\section*{Premises and conventions}

I consider a spatially uniform ensemble of electrons in one band, described by a distribution $f(\mathbf k,t)$ over all wave vectors $\mathbf k$ and normalised to $\int f\,d^3k=1$. I want the equation that is solved when a Monte Carlo ensemble is advanced by one scattering event and one free flight per electron, and the relation between the number of such iterations and time. By the distribution of the ensemble I mean the probability density of one simulated electron, so sampling noise does not enter. I use three premises.

\begin{enumerate}
\item The electric field $\mathbf E$ is uniform and constant in time. An electron has charge $-q$ with $q>0$ and feels the force $\mathbf F=-q\mathbf E$. Between collisions its wave vector changes at the constant rate $\mathbf a=\mathbf F/\hbar$.
\item Collisions are instantaneous and linear. Transitions from $\mathbf k'$ to $\mathbf k$ occur with a rate density $W(\mathbf k',\mathbf k)\ge 0$ that depends neither on time nor on $f$. It may contain delta functions of energy.
\item The total scattering rate $\lambda(\mathbf k)=\int W(\mathbf k,\mathbf k')\,d^3k'$ is bounded. I choose a constant $\Gamma>0$ with $\Gamma\ge\lambda(\mathbf k)$ for all $\mathbf k$, and I write $h=1/\Gamma$, which is a time.
\end{enumerate}

Under the first two premises the Boltzmann equation is
\begin{equation}
\frac{\partial f}{\partial t}=Lf,\qquad L=D+C,
\label{eq:bte}
\end{equation}
where the drift operator $D$ and the collision operator $C$ are
\begin{equation}
\begin{aligned}
(Df)(\mathbf k)&=-\mathbf a\cdot\nabla_{\mathbf k}f(\mathbf k),\\
(Cf)(\mathbf k)&=\int W(\mathbf k',\mathbf k)f(\mathbf k')\,d^3k'-\lambda(\mathbf k)f(\mathbf k).
\end{aligned}
\label{eq:DC}
\end{equation}
In a product of operators the right-hand factor acts first. I measure distances between distributions with the norm $\|f\|=\int|f|\,d^3k$.

I call a linear operator $S$ stochastic if it maps non-negative functions to non-negative functions and preserves their integral. Splitting a real function into its positive and negative parts, $f=f_+-f_-$, I find for such an operator
\begin{equation}
\|Sf\|\le\int Sf_+\,d^3k+\int Sf_-\,d^3k=\int(f_++f_-)\,d^3k=\|f\|.
\label{eq:contr}
\end{equation}
A product of stochastic operators has both defining properties and is again stochastic.

\section*{The scattering step}

I add a fictitious process, self-scattering, which has the rate $\Gamma-\lambda(\mathbf k)$ and leaves the wave vector unchanged. The augmented rate density is
\begin{equation}
W_\Gamma(\mathbf k',\mathbf k)=W(\mathbf k',\mathbf k)+\bigl[\Gamma-\lambda(\mathbf k')\bigr]\,\delta(\mathbf k-\mathbf k').
\label{eq:WG}
\end{equation}
It is non-negative by the third premise, and its integral over the final state $\mathbf k$ equals $\Gamma$ for every initial state. The new process adds $(\Gamma-\lambda)f$ to both the gain term and the loss term of $C$. These additions cancel, so equation~\eqref{eq:bte} and its solution do not depend on $\Gamma$.

At an event, real or fictitious, the final state is drawn from the probability density $W_\Gamma(\mathbf k',\mathbf k)/\Gamma$. An ensemble with distribution $f$ just before the event therefore has, just after it, the distribution
\begin{equation}
(Pf)(\mathbf k)=h\int W(\mathbf k',\mathbf k)f(\mathbf k')\,d^3k'+\bigl[1-h\lambda(\mathbf k)\bigr]f(\mathbf k).
\label{eq:Pint}
\end{equation}
Comparison with equation~\eqref{eq:DC} gives
\begin{equation}
P=1+hC.
\label{eq:P}
\end{equation}
The kernel of $P$ is a probability density in the final state, so $P$ is stochastic.

\section*{The flight step}

The total event rate is now $\Gamma$ at every point of a trajectory. The probability $Q(s)$ of flying for a time $s$ without an event obeys $dQ/ds=-\Gamma Q$ with $Q(0)=1$. The flight duration thus has the density $\Gamma e^{-\Gamma s}$, independent of the starting wave vector, and its first two moments are
\begin{equation}
\langle s\rangle=h,\qquad\langle s^2\rangle=2h^2.
\label{eq:smom}
\end{equation}

A flight of duration $s$ shifts every wave vector by $\mathbf a s$ and turns a distribution $g(\mathbf k)$ into $g(\mathbf k-\mathbf a s)$. Because the duration and the starting point are independent, the distribution at the end of the flight is the average of these shifted distributions:
\begin{equation}
(Rg)(\mathbf k)=\int_0^\infty\Gamma e^{-\Gamma s}\,g(\mathbf k-\mathbf a s)\,ds.
\label{eq:Rint}
\end{equation}
Each shift preserves sign and integral, and the weight is positive with integral one, so $R$ is stochastic.

To express $R$ through $D$, I evaluate equation~\eqref{eq:Rint} at $\mathbf k-\mathbf a\sigma$ and shift the integration variable:
\begin{equation}
(Rg)(\mathbf k-\mathbf a\sigma)=\int_\sigma^\infty\Gamma e^{-\Gamma(s-\sigma)}\,g(\mathbf k-\mathbf a s)\,ds.
\label{eq:Rshift}
\end{equation}
Now I differentiate with respect to $\sigma$ at $\sigma=0$. The left side gives $DRg$ by the chain rule. On the right side the exponential gives $\Gamma Rg$ and the lower limit gives $-\Gamma g$. Hence $DRg=\Gamma(Rg-g)$, or $(1-hD)Rg=g$.

For $R$ to be the inverse of $1-hD$, I must still exclude non-zero integrable solutions of $(1-hD)u=0$. Such a solution obeys $Du=\Gamma u$, which integrates along the direction of the force to $u(\mathbf k-\mathbf a s)=e^{\Gamma s}u(\mathbf k)$. A shift preserves the norm, so $\|u\|=e^{\Gamma s}\|u\|$ for all $s$, and this forces $u=0$. On integrable functions I therefore have
\begin{equation}
R=(1-hD)^{-1}.
\label{eq:R}
\end{equation}
The random flight is the resolvent of the drift operator.

\section*{One iteration as a time step}

Let $f_0$ be the initial distribution. One iteration consists of a scattering event followed by a flight, and $f_n$ denotes the distribution at the end of the $n$th flight, just before the next event. Equations~\eqref{eq:P} and~\eqref{eq:R} combine to
\begin{equation}
f_{n+1}=Tf_n,\qquad T=RP=(1-hD)^{-1}(1+hC).
\label{eq:T}
\end{equation}
I apply $1-hD$ to both sides, which gives $f_{n+1}-hDf_{n+1}=f_n+hCf_n$, and divide by $h$:
\begin{equation}
\frac{f_{n+1}-f_n}{h}=Df_{n+1}+Cf_n.
\label{eq:imex}
\end{equation}
This is an Euler step of length $h=1/\Gamma$ for the Boltzmann equation, implicit in the drift and explicit in the collisions. No expansion in $h$ was made in reaching it.

As a product of stochastic operators, $T$ is stochastic. The step therefore preserves positivity and normalisation, and by equation~\eqref{eq:contr} it does not amplify the difference between two distributions. These properties hold at any field strength. The one restriction on the step is $h\lambda\le1$, which is the third premise.

\section*{Stationary states}

Writing the identity as $R(1-hD)$ and subtracting it from equation~\eqref{eq:T}, I get
\begin{equation}
T-1=R\bigl[(1+hC)-(1-hD)\bigr]=hRL.
\label{eq:Tminus}
\end{equation}
If $Rv=0$, then $v=(1-hD)Rv=0$. It follows that
\begin{equation}
Tf_\infty=f_\infty\quad\Longleftrightarrow\quad Lf_\infty=0.
\label{eq:fixed}
\end{equation}
The fixed points of the iteration are the stationary solutions of the Boltzmann equation for every admissible $\Gamma$. If the sequence $f_n$ converges in norm, its limit is a fixed point because $T$ is bounded, and so the limit is a stationary solution of the Boltzmann equation.

The point of the cycle at which I record the ensemble matters. The distributions just after scattering, $g_n=Pf_n$, obey $g_{n+1}=PRg_n$, with the two factors in the opposite order. Using $Cf_\infty=-Df_\infty$, I find their stationary value
\begin{equation}
g_\infty=Pf_\infty=f_\infty+hCf_\infty=f_\infty-hDf_\infty.
\label{eq:ginf}
\end{equation}
For a non-zero field $Df_\infty$ cannot vanish, since a normalised function cannot be constant along all lines parallel to $\mathbf a$. The stationary ensemble recorded after scattering then lies at the non-zero distance $h\|Df_\infty\|$ from the physical one. For this reason I state the equivalence for the post-flight distributions $f_n$.

\section*{Convergence to the time evolution}

Let $f(t)$ solve equation~\eqref{eq:bte} with $f(0)=f_0$, let a dot denote the time derivative, and put $t_n=nh$. I add a fourth premise, on smoothness: over the time interval considered, $D\dot f$ and $C\dot f$ are continuous in time and obey
\begin{equation}
\|D\dot f(t)\|\le M_D,\qquad\|C\dot f(t)\|\le M_C
\label{eq:M}
\end{equation}
with finite constants. These constants do not depend on $\Gamma$, because $f(t)$ does not.

I insert the solution into the difference scheme and define its defect
\begin{equation}
d_n=(1-hD)f(t_n+h)-(1+hC)f(t_n).
\label{eq:defdef}
\end{equation}
The Boltzmann equation gives $f(t_n+h)-f(t_n)=\int_0^h(D+C)f(t_n+\sigma)\,d\sigma$, so that
\begin{equation}
\begin{aligned}
d_n={}&\int_0^h D\bigl[f(t_n+\sigma)-f(t_n+h)\bigr]\,d\sigma\\
&+\int_0^h C\bigl[f(t_n+\sigma)-f(t_n)\bigr]\,d\sigma.
\end{aligned}
\label{eq:defsplit}
\end{equation}
The first bracket equals $-\int_\sigma^h\dot f(t_n+s)\,ds$ and the second equals $\int_0^\sigma\dot f(t_n+s)\,ds$. I exchange the order of the integrations. At fixed $s$ the variable $\sigma$ covers a length $s$ in the first term and a length $h-s$ in the second, which leaves
\begin{equation}
d_n=\int_0^h\bigl[(h-s)\,C\dot f(t_n+s)-s\,D\dot f(t_n+s)\bigr]\,ds.
\label{eq:defect}
\end{equation}
Each of the weights $s$ and $h-s$ integrates to $h^2/2$, so $\|d_n\|\le\tfrac12h^2(M_D+M_C)$.

Applying $R$ to equation~\eqref{eq:defdef} gives $f(t_{n+1})=Tf(t_n)+Rd_n$. I subtract equation~\eqref{eq:T} and obtain, for the error $e_n=f(t_n)-f_n$,
\begin{equation}
e_{n+1}=Te_n+Rd_n,\qquad e_0=0.
\label{eq:errrec}
\end{equation}
Both $T$ and $R$ are stochastic, so $\|e_{n+1}\|\le\|e_n\|+\|d_n\|$. Summing over $n$ steps yields
\begin{equation}
\bigl\|f_n-f(t_n)\bigr\|\le\frac{t_n}{2\Gamma}\,(M_D+M_C),\qquad t_n=\frac n\Gamma.
\label{eq:rees}
\end{equation}
Equations~\eqref{eq:imex} and~\eqref{eq:rees} are the Rees equivalence. For a uniform constant field, linear collisions with a total rate bounded by $\Gamma$, and a solution obeying equation~\eqref{eq:M}, each iteration advances the distribution by the time $1/\Gamma$. At fixed time the error is bounded by a constant times $1/\Gamma$.

If the run starts with a flight instead of an event, the first iterate is $Rf_0$ instead of $RPf_0$. The two differ by $hRCf_0$, and later iterations do not amplify this difference. The bound then gains the term $h\|Cf_0\|$ and remains of first order.

The distribution $f_n$ collects electrons at equal event count, while their individual elapsed times differ. Each elapsed time is a sum of $n$ independent flight durations, so by equation~\eqref{eq:smom} it has mean $nh=t_n$ and variance $nh^2=t_n/\Gamma$. The spread of the individual clocks therefore vanishes in the same limit in which the bound~\eqref{eq:rees} vanishes.

\section*{Comparison with the fully implicit step}

Let $e^{sL}$ denote the solution operator of equation~\eqref{eq:bte}. If I average the full evolution, collisions included, over an independent exponential time, I obtain
\begin{equation}
J=\int_0^\infty\Gamma e^{-\Gamma s}\,e^{sL}\,ds=(1-hL)^{-1}.
\label{eq:J}
\end{equation}
The second equality follows from $Le^{sL}=e^{sL}L=\partial_se^{sL}$ and one integration by parts, which give $LJ=JL=\Gamma(J-1)$. The operator $J$ is the fully implicit Euler step, and it satisfies $J-1=hJL$. The inverses of $R$ and $J$ differ by $hC$, so $J-R=J(R^{-1}-J^{-1})R=hJCR$. Together with equation~\eqref{eq:Tminus} this gives
\begin{equation}
J-T=h(J-R)L=h^2JCRL.
\label{eq:JT}
\end{equation}
The two steps thus coincide when there are no collisions, and they agree on stationary states.

To compare their errors I use $R=1+hD+O(h^2)$ and $J=1+hL+O(h^2)$, acting on functions smooth enough for these expansions to hold. Then $T=1+hL+h^2DL+O(h^3)$ and $J=1+hL+h^2L^2+O(h^3)$. Subtracting the Taylor series of $e^{hL}$, I find
\begin{equation}
\begin{aligned}
T-e^{hL}&=\tfrac12h^2(D-C)L+O(h^3),\\
J-e^{hL}&=\tfrac12h^2(D+C)L+O(h^3).
\end{aligned}
\label{eq:local}
\end{equation}
The drift parts of the leading errors are equal, and the collision parts have opposite signs. At zero field $R=1$, so both orderings $RP$ and $PR$ reduce to $1+hC$. An eigenfunction of $C$ with eigenvalue $-\nu$ is then multiplied by $1-h\nu$ in either ordering, whereas $J$ multiplies it by $1/(1+h\nu)$. Reordering the flight and the scattering therefore does not turn $T$ into $J$.

\section*{Illustration: energy relaxation in a model of silicon}

I represent the conduction electrons of silicon by a model whose parameters are all assumed, so the results below belong to the model. The band is isotropic and parabolic, with energy $\hbar^2k^2/2m$ and an assumed mass $m$. An elastic process with an assumed constant rate $\nu_{\rm el}>0$ randomises the direction of $\mathbf k$. An inelastic process with an assumed constant rate $\nu_E>0$ redraws $\mathbf k$ from the normalised Maxwellian $\phi$ at the lattice temperature $\Theta$, whose mean energy is $\varepsilon_{\rm th}=\tfrac32k_B\Theta$. With $\bar f$ the average of $f$ over directions at fixed $|\mathbf k|$,
\begin{equation}
Cf=\nu_{\rm el}\,(\bar f-f)+\nu_E\Bigl(\phi\int f\,d^3k-f\Bigr).
\label{eq:model}
\end{equation}
The total rate is the constant $\lambda=\nu_p=\nu_{\rm el}+\nu_E$, so the third premise requires $\Gamma\ge\nu_p$. I define the relaxation times $\tau_p=1/\nu_p$ and $\tau_E=1/\nu_E$.

I take the $z$ axis along the force, of magnitude $F=q|\mathbf E|$, and write $p$ for the mean of $\hbar k_z$ and $\varepsilon$ for the mean energy. For a function $\psi(\mathbf k)$, integration by parts gives $\int\psi\,Df\,d^3k=\int(\mathbf a\cdot\nabla_{\mathbf k}\psi)f\,d^3k$. The drift therefore contributes $F$ to $\dot p$ and $Fp/m$ to $\dot\varepsilon$. Both collision processes leave zero mean momentum behind, and the elastic one conserves energy. The moments of equation~\eqref{eq:bte} thus close:
\begin{equation}
\dot p=F-\nu_pp,\qquad\dot\varepsilon=\frac{Fp}{m}-\nu_E(\varepsilon-\varepsilon_{\rm th}).
\label{eq:mom}
\end{equation}
Their stationary values are
\begin{equation}
p_\infty=\frac F{\nu_p},\qquad\varepsilon_\infty=\varepsilon_{\rm th}+\Delta,\qquad\Delta=\frac{F^2}{m\nu_p\nu_E}.
\label{eq:stat}
\end{equation}

I start from a hot Maxwellian with $p=0$ and mean energy $\varepsilon_0$. Then $p(t)=p_\infty(1-e^{-\nu_pt})$, and $x=\varepsilon-\varepsilon_\infty$ obeys $\dot x=-\nu_Ex-\nu_E\Delta e^{-\nu_pt}$. A particular solution proportional to $e^{-\nu_pt}$, plus the homogeneous solution fitted to the initial value, gives
\begin{equation}
\begin{gathered}
\varepsilon(t)=\varepsilon_\infty+Ae^{-\nu_Et}+Be^{-\nu_pt},\\
B=\frac{\nu_E\Delta}{\nu_p-\nu_E},\qquad A=\varepsilon_0-\varepsilon_\infty-B.
\end{gathered}
\label{eq:econt}
\end{equation}

The same moments of the iteration~\eqref{eq:imex} are
\begin{equation}
\begin{aligned}
p_{n+1}&=(1-h\nu_p)\,p_n+hF,\\
\varepsilon_{n+1}&=\varepsilon_n-h\nu_E(\varepsilon_n-\varepsilon_{\rm th})+\frac{hF}{m}\,p_{n+1}.
\end{aligned}
\label{eq:momrec}
\end{equation}
I can check the index $n+1$ in the last term directly. A flight that starts with mean momentum $p'=(1-h\nu_p)p_n$ gains the mean energy $Fp'\langle s\rangle/m+F^2\langle s^2\rangle/2m$. By equation~\eqref{eq:smom} this equals $hF(p'+hF)/m=hFp_{n+1}/m$.

With $r_p=1-h\nu_p$ and $r_E=1-h\nu_E$, the first recursion gives $p_n=p_\infty(1-r_p^n)$. The second becomes $x_{n+1}=r_Ex_n-h\nu_E\Delta\,r_p^{n+1}$ for $x_n=\varepsilon_n-\varepsilon_\infty$. Since $r_E-r_p=h(\nu_p-\nu_E)$, it has the particular solution $Br_p^{n+1}$. Adding a multiple of $r_E^n$ to match $\varepsilon_0$, I obtain
\begin{equation}
\varepsilon_n=\varepsilon_\infty+(A+hB\nu_p)\,r_E^n+B\,r_p^{n+1}.
\label{eq:edisc}
\end{equation}
At fixed $t=nh$ I expand $(1-h\nu)^n=e^{-\nu t}\bigl[1-\tfrac12h\nu^2t+O(h^2)\bigr]$ and find $\varepsilon_n-\varepsilon(t)=hb(t)+O(h^2)$, where
\begin{equation}
b(t)=B\nu_p\bigl(e^{-\nu_Et}-e^{-\nu_pt}\bigr)-\frac t2\bigl(A\nu_E^2e^{-\nu_Et}+B\nu_p^2e^{-\nu_pt}\bigr).
\label{eq:b}
\end{equation}
By equation~\eqref{eq:J}, the fully implicit step multiplies each mode $e^{-\nu t}$ of equation~\eqref{eq:econt} by $1/(1+h\nu)$, so it gives
\begin{equation}
\varepsilon_n^J=\varepsilon_\infty+A(1+h\nu_E)^{-n}+B(1+h\nu_p)^{-n}.
\label{eq:eimp}
\end{equation}
Writing the slower mode of each sequence as an exponential in $t_n$ defines the apparent energy relaxation times
\begin{equation}
\begin{aligned}
\tau_T&=-\frac h{\ln(1-h\nu_E)}=\tau_E-\frac h2+O(h^2),\\
\tau_J&=\frac h{\ln(1+h\nu_E)}=\tau_E+\frac h2+O(h^2).
\end{aligned}
\label{eq:tau}
\end{equation}

For the numbers I assume $m=0.3\,m_e$, with $m_e$ the free-electron mass, $\tau_p=0.1$~ps and $\tau_E=0.4$~ps. The conditions are $\Theta=300$~K, $|\mathbf E|=10$~kV/cm and $\varepsilon_0=200$~meV. They give $\varepsilon_{\rm th}=38.78$~meV, $\Delta=23.45$~meV and $\varepsilon_\infty=62.23$~meV, with the amplitudes $A=129.95$~meV and $B=7.82$~meV. At $t=0.4$~ps equation~\eqref{eq:econt} gives $\varepsilon(t)=110.18$~meV. I reach this time with $n$ iterations at $\Gamma=n/t$, and every rate in the table exceeds $\nu_p=10$~ps$^{-1}$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$n$ & $\Gamma$ & $\varepsilon_n$ & $\varepsilon_n-\varepsilon(t)$ & $hb(t)$ & $\varepsilon_n^J-\varepsilon(t)$\\
 & (ps$^{-1}$) & (meV) & (meV) & (meV) & (meV)\\
\hline
8 & 20 & 108.24 & $-1.939$ & $-1.765$ & $3.003$\\
16 & 40 & 109.26 & $-0.923$ & $-0.882$ & $1.533$\\
32 & 80 & 109.73 & $-0.451$ & $-0.441$ & $0.775$\\
64 & 160 & 109.96 & $-0.223$ & $-0.221$ & $0.389$\\
\hline
\end{tabular}
\end{center}

Each doubling of $\Gamma$ roughly halves the error of the iteration, and the ratio of this error to $hb(t)$ approaches one. In all four rows the iteration lies below $\varepsilon(t)$ and the fully implicit step lies above it. In the first row the apparent relaxation times are $\tau_T=0.374$~ps and $\tau_J=0.425$~ps, on either side of $\tau_E=0.4$~ps.

The errors of the two steps keep their opposite signs through the relaxation, are largest at times of order $\tau_E$, and then decay, because both steps have the exact stationary state. In the figure I plot them against $n$, treated as continuous, at the fixed rate $\Gamma=20$~ps$^{-1}$ of the first row and with the same model parameters. The leading term $hb(t_n)$ follows the error of the iteration even at this coarse step, $h=0.05$~ps.

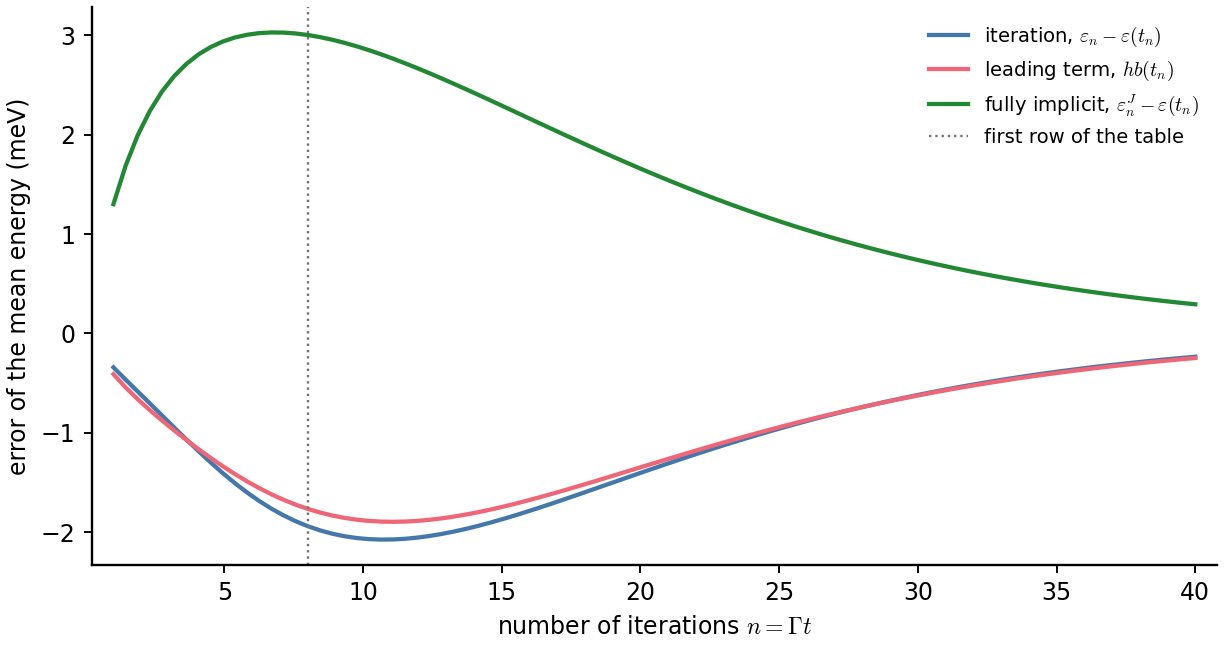

As $n\to\infty$, equation~\eqref{eq:edisc} gives the post-flight energy $\varepsilon_\infty=62.23$~meV for each of the four rates. By equation~\eqref{eq:ginf}, the stationary ensemble recorded just after scattering has instead the mean energy $\varepsilon_\infty-h\nu_E\Delta$. For the first row this is 59.30~meV, which is 2.93~meV below the stationary energy of the model.